\section*{Largest deflection of a ray by a parabolic plasma column}

\textbf{Student:} I want to scan a plasma column with parallel chords and put a receiver on the far side. Which chord is bent most, and by what angle? My guess is the outermost one, because a parabolic density profile is steepest at the edge.

\textbf{Lecturer:} We can test that guess by solving for the whole ray. These are the premises. The column has radius $a$, is uniform along its axis $z$, and is surrounded by vacuum. Its electron density is
\begin{equation}
n(r)=n_0\left(1-\frac{r^2}{a^2}\right),\qquad 0\le r\le a .
\end{equation}
The wave has angular frequency $\omega$ and its electric field lies along $z$. The electrons are cold, collisionless and unmagnetised, and the ions are fixed. Geometrical optics applies, and the incoming ray lies in the cross-section, the $xy$ plane.

\textbf{Student:} Before we trace anything, why should the density fix the refractive index?

\textbf{Lecturer:} Let an electron of charge $-e$ and mass $m_e$ be displaced by $\zeta$ in a field $E$ oscillating at $\omega$. Its equation of motion is $-m_e\omega^2\zeta=-eE$, so $\zeta=eE/(m_e\omega^2)$. The polarisation is $P=-ne\zeta=-ne^2E/(m_e\omega^2)$. The relative permittivity $1+P/(\varepsilon_0E)$ equals the square of the refractive index $N$, which gives
\begin{equation}
N^2=1-\frac{n}{n_c},\qquad n_c=\frac{\varepsilon_0m_e\omega^2}{e^2}.
\end{equation}
Define $\nu=n_0/n_c$ and take $0<\nu<1$. Inside the column,
\begin{equation}
N^2=1-\nu+\nu\,\frac{r^2}{a^2}.
\end{equation}
This is at least $1-\nu>0$, so $N$ is real and positive along every ray.

\textbf{Student:} The index still varies along the path. Don't we need an approximation, such as a straight chord?

\textbf{Lecturer:} No. Start from the ray equation of geometrical optics, with $s_\ell$ the arc length:
\begin{equation}
\frac{d}{ds_\ell}\left(N\frac{d\mathbf r}{ds_\ell}\right)=\nabla N .
\end{equation}
Introduce a parameter $\sigma$ by $d\sigma=ds_\ell/N$. Then $N\,d\mathbf r/ds_\ell=d\mathbf r/d\sigma$, and multiplying the ray equation by $N$ gives
\begin{equation}
\frac{d^2\mathbf r}{d\sigma^2}=N\nabla N=\frac12\nabla N^2=\frac{\nu}{a^2}\,\mathbf r,
\qquad \left|\frac{d\mathbf r}{d\sigma}\right|=N .
\end{equation}
The right-hand side of the first relation is linear in $\mathbf r$ and points away from the axis. It has no $z$ component for a point in the cross-section, so the ray stays in that plane.

\textbf{Student:} But the density gradient jumps at $r=a$. Doesn't the ray get a kink there?

\textbf{Lecturer:} The gradient jumps, but it stays finite. The derivative of $d\mathbf r/d\sigma$ is therefore bounded, and $d\mathbf r/d\sigma$ itself is continuous. Since $N=1$ on both sides of the edge, the ray enters without a change of direction.

Let it arrive along $+x$ at height $b$, with $0<b<a$. Write $s=b/a$ and $q=\sqrt{1-s^2}$. The entry point is $(-aq,\,as)$, and there $d\mathbf r/d\sigma=(1,0)$. With
\begin{equation}
X=\frac{x}{a},\qquad Y=\frac{y}{a},\qquad \tau=\frac{\sqrt{\nu}\,\sigma}{a},
\end{equation}
and $\tau=0$ at entry, the equations become $X''=X$ and $Y''=Y$, where a prime means $d/d\tau$. The initial values are $X=-q$, $Y=s$, $X'=1/\sqrt\nu$ and $Y'=0$. Hence
\begin{equation}
X=-q\cosh\tau+\frac{\sinh\tau}{\sqrt\nu},\qquad Y=s\cosh\tau .
\end{equation}

\textbf{Student:} Those are growing hyperbolic functions. How do I know that the ray comes out, and where?

\textbf{Lecturer:} Form the distance from the axis. Because $q^2+s^2=1$ and $\cosh^2\tau-1=\sinh^2\tau$,
\begin{equation}
X^2+Y^2-1=\sinh\tau\left[\frac{1+\nu}{\nu}\sinh\tau-\frac{2q}{\sqrt\nu}\cosh\tau\right].
\end{equation}
The factor $\sinh\tau$ vanishes at entry. The bracket vanishes at the exit, $\tau=\tau_1$, where
\begin{equation}
\tanh\tau_1=\frac{2\sqrt\nu\,q}{1+\nu}.
\end{equation}
From $(1-\sqrt\nu)^2>0$ we have $2\sqrt\nu<1+\nu$, and $q<1$, so the right-hand side lies between 0 and 1. There is one positive solution. For $0<\tau<\tau_1$ the bracket is negative, so the ray is inside the column. After $\tau_1$ it leaves on a straight line in vacuum.

\textbf{Student:} Then the deflection is the angle of that line to the $x$ axis.

\textbf{Lecturer:} Yes. Call it $\theta$, counted positive away from the axis of the column. At the exit $N=1$, so $d\mathbf r/d\sigma$ is the unit vector $(\cos\theta,\sin\theta)$. Since $dy/d\sigma=\sqrt\nu\,Y'$,
\begin{equation}
\sin\theta=\sqrt\nu\,s\sinh\tau_1 .
\end{equation}
Use $\sinh\tau_1=\tanh\tau_1/\sqrt{1-\tanh^2\tau_1}$ to get
\begin{equation}
\sinh\tau_1=\frac{2\sqrt\nu\,q}{\sqrt{(1+\nu)^2-4\nu q^2}} .
\end{equation}
With $q^2=1-s^2$, the expression under the root is
\begin{equation}
D=(1-\nu)^2+4\nu s^2 ,
\end{equation}
and therefore
\begin{equation}
\sin\theta=\frac{2\nu s\sqrt{1-s^2}}{\sqrt{D}} .
\end{equation}

\textbf{Student:} A sine does not settle the angle. What if the ray has turned through more than a right angle?

\textbf{Lecturer:} Then its cosine would be negative. From $dx/d\sigma=\sqrt\nu\,X'$ at the exit,
\begin{equation}
\begin{aligned}
\cos\theta&=\cosh\tau_1-\sqrt\nu\,q\sinh\tau_1\\
&=\cosh\tau_1\left(1-\frac{2\nu q^2}{1+\nu}\right)
=\cosh\tau_1\,\frac{1-\nu+2\nu s^2}{1+\nu}>0 .
\end{aligned}
\end{equation}
The sine is positive too, so $0<\theta<\pi/2$. On this interval the sine increases with the angle, and the largest $\sin\theta$ belongs to the largest $\theta$.

\textbf{Student:} So now we differentiate with respect to $s$. But a zero derivative could be a minimum, or a merely local maximum.

\textbf{Lecturer:} We can avoid that question by completing a square. Subtract $\sin^2\theta$ from $\nu^2$:
\begin{equation}
\begin{aligned}
\nu^2-\sin^2\theta
&=\frac{\nu^2}{D}\left[(1-\nu)^2+4\nu s^2-4s^2(1-s^2)\right]\\
&=\frac{\nu^2}{D}\left[(1-\nu)^2-4(1-\nu)s^2+4s^4\right]\\
&=\frac{\nu^2\,(1-\nu-2s^2)^2}{D}\ \ge 0 .
\end{aligned}
\end{equation}
Thus $\sin\theta\le\nu$ for every chord. Equality requires $2s^2=1-\nu$, which has a solution with $0<s<1$. The bound is reached:
\begin{equation}
\theta_{\max}=\arcsin\frac{n_0}{n_c},\qquad
b_*=a\sqrt{\frac12\left(1-\frac{n_0}{n_c}\right)} .
\end{equation}
A ray with $b<0$ is the mirror image of one with $b>0$ and has the same maximum. The ray with $b=0$ stays on the $x$ axis and is not deflected, and rays with $|b|\ge a$ do not enter the column.

\textbf{Student:} So my outermost chord loses. But the gradient really is largest at the edge.

\textbf{Lecturer:} It is, but the ray has to spend some path in it. As $s\to1$, $q\to0$ and so $\tau_1\to0$: the path inside the column shrinks to nothing, and $\sin\theta\to0$. As $s\to0$, the path remains, but the transverse term $\nu y/a^2$ starts from $\nu b/a^2$, which goes to zero. The maximum lies between these limits.

\textbf{Student:} With a straight chord I would have put it at $b=a/\sqrt2$. Is that wrong?

\textbf{Lecturer:} It is the limit of low density. Divide $\sin\theta$ by $\nu$ and let $\nu\to0$ at fixed $s$. Then $D\to1$, and
\begin{equation}
\frac{\sin\theta}{\nu}\to2s\sqrt{1-s^2},
\end{equation}
which is largest at $s=1/\sqrt2$. At finite $\nu$ the worst chord moves inward, by the factor $\sqrt{1-\nu}$, while the maximum of $\sin\theta$ remains equal to $\nu$.

\textbf{Student:} My receiver has a position as well as a direction. Where does the worst ray land?

\textbf{Lecturer:} We need its exit point. For $2s^2=1-\nu$ we have $q=\sqrt{(1+\nu)/2}$, so
\begin{equation}
\tanh^2\tau_1=\frac{2\nu}{1+\nu},\qquad
\cosh\tau_1=\sqrt{\frac{1+\nu}{1-\nu}} .
\end{equation}
Inserting $\sinh\tau_1=\cosh\tau_1\tanh\tau_1$ in $X$ gives $X=q\cosh\tau_1\,(1-\nu)/(1+\nu)$ at the exit. The coordinates there are
\begin{equation}
x_1=a\sqrt{\frac{1-\nu}{2}}=b_*,\qquad
y_1=a\sqrt{\frac{1+\nu}{2}} .
\end{equation}
The entry point was $(-y_1,\,b_*)$. Its scalar product with $(b_*,\,y_1)$ is zero, so the radii to the entry and exit points of the worst ray are perpendicular.

Let the receiver plane be $x=\ell$, with $\ell\ge a$. From the exit the ray is straight, with slope $\tan\theta_{\max}=\nu/\sqrt{1-\nu^2}$. Compared with the undeflected ray at height $b_*$, it lands farther from the $x$ axis by
\begin{equation}
\delta=y_1-b_*+(\ell-b_*)\frac{\nu}{\sqrt{1-\nu^2}} .
\end{equation}

\textbf{Student:} Then let me put in my case: a 94 GHz chordal scan of a nitrogen microwave column with a radius of 40 mm. The receiver plane is 200 mm from the axis.

\textbf{Lecturer:} We also need the density on the axis. Take an assumed value of 10¹³ cm$^{-3}$, and keep the parabolic profile and the other premises as the model of the column. In this model the nitrogen plasma enters through its electron density alone.

\textbf{Student:} With $\omega=2\pi f$, the critical density is 1.10 × 10¹⁴ cm$^{-3}$. So $\nu=n_0/n_c$ is 0.0912, which is below 1 as required.

\textbf{Lecturer:} The largest deflection is therefore $\arcsin\nu$, or 5.23 degrees. It belongs to the chord at $b_*$ = 27.0 mm. In the receiver plane that ray is displaced by $\delta$ = 18.4 mm from its undeflected position.

The plot below shows $\sin\theta/\nu$ against the height $s=b/a$ of the incoming ray for your density and two higher ones, with the frequency held at 94 GHz. As the density on the axis rises, the worst chord moves inward, while the maximum stays at $\sin\theta=\nu$. Every curve falls to zero at the edge, where you had expected the largest deflection.

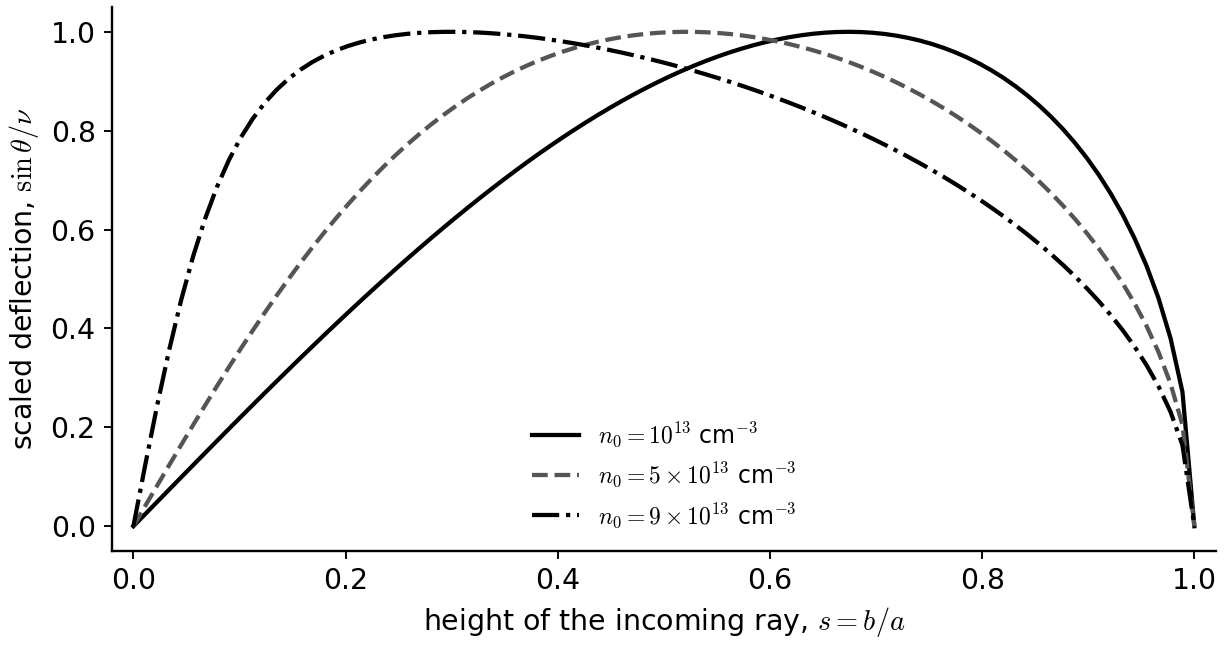

